Flux deficit in a feature as a mean count of wall hits

Student: WF6 enters a wordline slot from the slits and is consumed on the way in. You claim that its flux deep inside follows from counting the hits of molecules that never stick. Why should those molecules know anything about the ones that do?

Lecturer: Because the first loss of flux is a sum of small chances of loss, one for each earlier hit. The statement is

    F(x) = F₀[1 − s N(x)] to first order in s.

F(x) is the number of WF6 molecules that strike unit wall area at x per unit time. F₀ is the one-sided flux of the gas through unit area of the mouth. The sticking probability s is the chance that a hit removes the molecule. N(x) is the mean number of further wall hits, before escape, of a non-sticking molecule emitted at x. The emission at x itself is not counted as a hit.

Student: What happens at a hit that does not remove the molecule?

Lecturer: It leaves diffusely, whatever its direction of arrival. The probability of leaving into the solid angle dΩ at angle θ to the normal is cosθ dΩ/π. It then flies straight to another piece of wall or out through a mouth, without meeting other molecules. Once out, it belongs to the gas, and a later return is part of F₀.

An area dA_y at distance r, whose normal makes the angle θ′ with the line of flight, fills the solid angle cosθ′ dA_y/r². So a molecule emitted at x lands next on dA_y with probability K(x,y) dA_y, where

    K(x,y) = cosθ cosθ′/(π r²)

if x and y see each other, and K = 0 if they do not. Exchanging x and y exchanges the two angles, so K(x,y) = K(y,x). The same formula holds when one of the points lies on the mouth, because an isotropic gas sends its molecules through the mouth with the cosine law too.

FIRST ROUTE: A FLUX BALANCE ON THE WALL

Student: Start with the flux, then. I don't want probability smuggled in before there is an equation.

Lecturer: Two streams arrive at x. The mouth sends F₀ ∫K(m,x) dA_m, integrated over the mouth. Call that integral V(x). A wall element at y re-emits (1 − s)F(y) dA_y, of which the fraction K(y,x) dA_x lands on dA_x. Divide by dA_x, use the symmetry of K, and write f = F/F₀:

    f(x) = V(x) + (1 − s) ∫K(x,y) f(y) dA_y.

The integral runs over the wall. I abbreviate it as an operator T, with (Tg)(x) = ∫K(x,y) g(y) dA_y, so that

    f = V + (1 − s) T f.     (A)

A molecule emitted at x goes next to the wall or to the mouth, so the two probabilities add up to one:

    V + T1 = 1.     (B)

Here T1 is T acting on the constant function 1.

Student: Set s = 0. A point deep in the slot sees a sliver of the mouth, and you will tell me it gets the full flux?

Lecturer: Put f = 1 into (A) at s = 0. The right side is V + T1, which is 1 by (B). What the mouth fails to supply, the walls return.

Student: That shows that a uniform flux is a solution. It doesn't show that it is the solution.

Lecturer: Suppose two bounded solutions differ by d. Then d = Td, and after n repetitions d = Tⁿd. If |d| is at most D everywhere, then |d(x)| ≤ D (Tⁿ1)(x). Now (Tⁿ1)(x) is the probability that a molecule emitted at x makes at least n further hits. By Markov's inequality this is at most N(x)/n, which tends to zero when N(x) is finite. So d = 0, and the flux at s = 0 is uniform for every shape with finite N.

Student: Fine. Now switch the sticking on.

Lecturer: First I need an equation for N. A molecule emitted at x lands on dA_y with probability K(x,y) dA_y. That landing counts one hit, and from y there are on average N(y) more. A molecule that leaves through the mouth adds nothing. Hence

    N = T1 + TN.     (C)

Now write f = 1 − sN + r, with r unknown, and insert it in (A):

    1 − sN + r = V + (1 − s)(T1 − s TN + Tr)
               = V + T1 − s(T1 + TN) + s² TN + (1 − s)Tr.

By (B) the first two terms on the right give 1. By (C) the bracket is N. What remains is

    r = s² TN + (1 − s) Tr.     (D)

Student: You have renamed the error. Who says r is of second order? It could pile up over many reflections.

Lecturer: Let N be at most M on the wall. For 0 < s ≤ 1, two bounded solutions of (D) would differ by at most (1 − s) times their own largest difference, so there is one bounded solution. Iteration gives it:

    r = s² Σ (1 − s)ᵏ Tᵏ⁺¹N, with k = 0, 1, 2, …

Every term is non-negative, so r ≥ 0. For an upper bound, replace (1 − s)ᵏ by 1 and the N under the operator by M. The sum of Tᵏ⁺¹1 over k is the sum of the probabilities of at least 1, at least 2, at least 3 hits, and so on. That sum is the mean N(x). Therefore

    0 ≤ r(x) ≤ s² M N(x).

The error is of order s², and the first-order formula never overstates the flux. Relative to the deficit sN(x), the error is at most sM. This completes the first route.

SECOND ROUTE: HISTORIES READ BACKWARDS

Student: In that route the hit count appeared because its equation happened to match. I want to see the hits themselves cause the deficit.

Lecturer: Then drop the balance, and follow individual histories. Take s = 0 first. A molecule enters through the mouth element dA_m, hits the wall at y₁, y₂, …, yₙ, and then arrives on dA_x. Such arrivals occur at the rate

    F₀ dA_m · K(m,y₁) dA₁ · K(y₁,y₂) dA₂ · … · K(yₙ,x) dA_x.

Now run the path backwards. A molecule emitted at x hits yₙ, …, y₂, y₁ and leaves through dA_m with probability

    K(x,yₙ) dAₙ · … · K(y₂,y₁) dA₁ · K(y₁,m) dA_m.

K is symmetric, so the two products contain the same factors, apart from F₀ dA_x. The rate of a history that ends at x is F₀ dA_x times the probability of its reversal, starting at x.

Student: A molecule can strike the patch at x, wander off and strike it again. Have you counted it twice?

Lecturer: Yes, and so does the flux, which counts arrivals. Each arrival closes a history of its own, and the earlier visit to x is one of the points y in the longer history.

Now let the wall take molecules. A history with n earlier hits survives them with probability (1 − s)ⁿ.

Student: Shouldn't it be n + 1? The molecule hits x as well.

Lecturer: F counts the arrival at x, whether or not the molecule then sticks. The chance of sticking at x acts after the count.

Let Pₙ(x) be the probability that a non-sticking molecule emitted at x makes n further hits before it escapes. Summing over all mouth elements and all intermediate points gives

    F(x) = F₀ Σ (1 − s)ⁿ Pₙ(x), with n = 0, 1, 2, …     (E)

This holds for every s from 0 to 1, with the convention that the n = 0 factor is 1. At s = 0 the sum is the total probability of escape. A finite mean number of hits makes that probability one, so F = F₀ whatever the shape.

For the first order, subtract (E) from F₀ and divide by sF₀:

    [1 − F(x)/F₀]/s = Σ Pₙ(x) · [1 − (1 − s)ⁿ]/s.

The last factor is a finite geometric sum,

    [1 − (1 − s)ⁿ]/s = 1 + (1 − s) + … + (1 − s)ⁿ⁻¹.

It has n terms, and as s falls to zero it rises towards n. By monotone convergence the limit may be taken inside the sum over n:

    lim [1 − F(x)/F₀]/s = Σ n Pₙ(x) = N(x).

So F(x) = F₀[1 − s N(x)] plus a remainder that vanishes faster than s.

Student: Isn't (E) just your first equation, iterated?

Lecturer: Iterating (A) does lead to the same series, as it must if both routes are right. But here no flux on the wall was ever an unknown, and no equation was solved. The reversal of each path supplied the count, where the first route needed the match between an expansion and equation (C).

Student: Give me a case where I can check both by hand.

Lecturer: Let the wall be part of a sphere of radius R, cut off by a flat mouth, and let w be the wall's share of the full sphere's area. A chord of a sphere makes equal angles θ with the two normals, and its length is 2R cosθ. So K = cos²θ/(4πR² cos²θ) = 1/(4πR²), the same for every pair of points. Each flight hits the wall with probability w. Then

    Pₙ = (1 − w)wⁿ,  N = w/(1 − w).

The histories give F/F₀ = Σ (1 − s)ⁿ(1 − w)wⁿ = (1 − w)/[1 − (1 − s)w]. The balance (A) with a constant f reads f = (1 − w) + (1 − s)wf, which has the same solution. Its slope at s = 0 is −w/(1 − w), which is −N.

WHAT EACH ROUTE ASSUMES

Student: Now list what I have to accept, and for which route.

Lecturer: Both routes use these premises:

1. Molecules fly straight from wall to wall and do not collide with each other inside the cavity.
2. Re-emission follows the cosine law and has no memory of the arrival.
3. The chance s is the same at every hit, and does not depend on the flux.
4. The gas at every mouth is isotropic with the same F₀, and the outflow does not alter it.
5. The walls stand still and the flux is steady.

The first route also assumes that the flux is bounded and that N has an upper bound M on the whole wall. In return it gives the explicit error bound s²MN(x).

The second route assumes that every molecule in the cavity came in through a mouth, so that its history has a beginning. It needs a finite mean N at the point x under study, and no common bound for the whole wall. In return it gives the series (E), but the limit by itself sets no size for the remainder.

Student: And if the slot wall sticks better in one place than in another? Premise 3 is gone.

Lecturer: The second route shows the repair. Let the chance be s(y) = εσ(y), with σ bounded and ε small. A history then survives with the product of the factors 1 − εσ(yₖ). To first order in ε its loss is the sum of εσ(yₖ) over its hits. So sN(x) is replaced by the mean of the summed sticking chances along the path of a non-sticking molecule emitted at x.

A WORDLINE SLOT

Student: Then put WF6 into a slot. I want a number for N.

Lecturer: Take a model slot: two parallel plates a distance h = 30 nm apart, open to a slit at each end, with L = 300 nm between the slits. There are no pillars, and the plates extend without limit along the slits. Let x be the distance from one slit.

From a point on one plate to a point on the other, both cosines are h/r, so K = h²/(πr⁴). Let u be the offset along x and z the offset along the slit, so r² = u² + h² + z². Integrating over z from −∞ to ∞ gives

    k(u) = h²/[2(u² + h²)^(3/2)].

The two plates are mirror images and have the same N, so (C) becomes

    N(x) = ∫ k(x − y)[1 + N(y)] dy, with y from 0 to L.

Student: Who guarantees that this N is finite? The slot is long and thin.

Lecturer: The chance that the next flight hits a wall is the integral of k alone:

    p(x) = ½[x/√(x² + h²) + (L − x)/√((L − x)² + h²)].

Each term is concave in x, and the sum is symmetric about the centre, so p is largest there. Its value at the centre is q = L/√(L² + 4h²), which is less than 1. The chance of at least n further hits is at most qⁿ, and N is at most q/(1 − q).

Student: That is a ceiling. What is N?

Lecturer: Cut each plate into 81 equal strips, let N be constant on each strip, and impose the equation at the strip midpoints. The integral of k over a strip is known in closed form, so this is a set of linear equations. The solution is

    x = 5.6 nm, near a slit:  N = 5.8
    x = 150 nm, the centre:  N = 18

With 27 strips instead, both values agree with these to within 3 percent.

Student: Is the centre really the worst place, or did you just pick it?

Lecturer: N is the sum of T1, T²1, T³1 and so on. Each application of T here is a convolution with k, which is symmetric and falls away from its peak. By Wintner's theorem, convolving two symmetric functions that do not rise away from their centres gives another such function. Cutting the result off at the slits keeps the property. So every term is largest at the centre, and so is N. The bound M is N(L/2).

Student: Now let it stick.

Lecturer: Assume s = 0.002 for WF6 in this model. At the centre the first-order formula gives F/F₀ = 0.9642, and the full balance (A) on the same strips gives 0.9653. With a larger assumed value, s = 0.02, the two results are 0.642 and 0.727. The first-order value is the lower one in both cases, as r ≥ 0 requires. The bound sM on the relative error of the deficit is 0.036 for the first s and 0.36 for the second.

The plot below shows F/F₀ at the centre against s, for h = 30 nm and L = 300 nm. The straight line is the first-order formula, and the curve above it adds the largest error the bound allows, s²MN, with M = N at the centre. The two results of the full balance lie between them, and the room between line and curve grows as s².

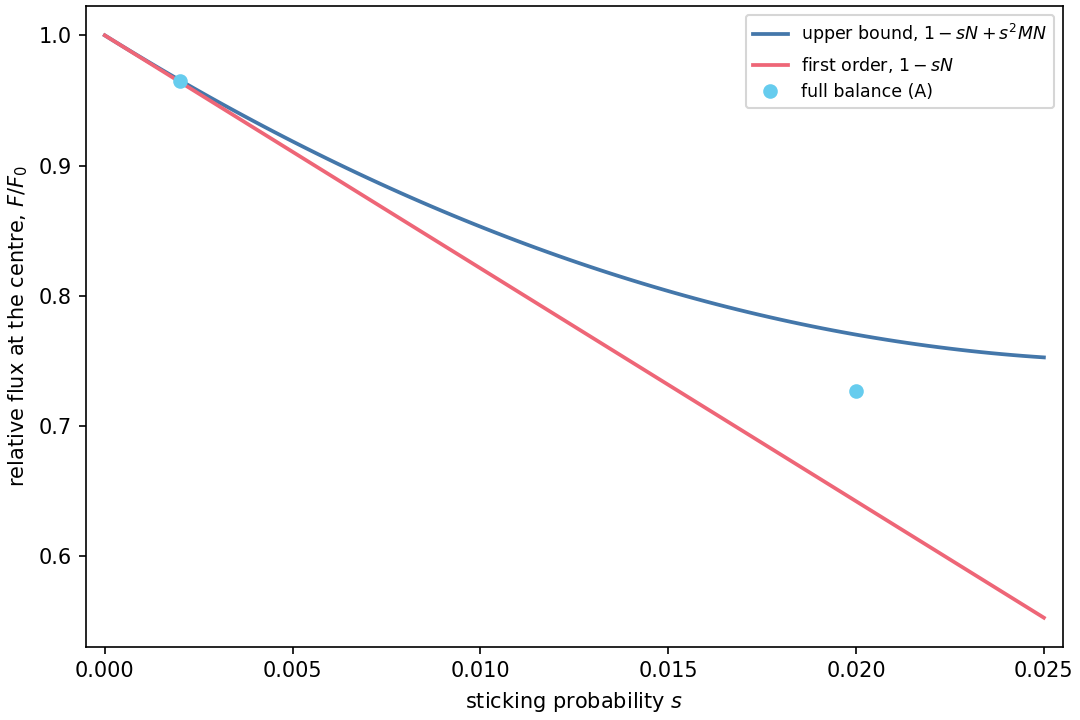

Student: So if I halve both the gap and the length, the supply problem gets easier?

Lecturer: Not under these premises. Shrink every length by the same factor: K grows as the inverse square of that factor, dA shrinks as its square, and K dA stays as it was. N depends on shape, here on L/h, and not on size.

Student: And the tungsten? I deposit a film, not a flux.

Lecturer: The wall removes WF6 at the rate sF(x) per unit area, which is

    sF₀ − s²F₀N(x)

up to second order in s. The leading term is the same everywhere, and the shape of the slot enters with s². If each removed WF6 molecule leaves one tungsten atom where it stuck, the growth rate follows the same profile. Between the point near the slit and the centre it then falls, to first order in s, by the fraction s[N(L/2) − N(x)] of sF₀. For s = 0.002 that is 2.4 percent.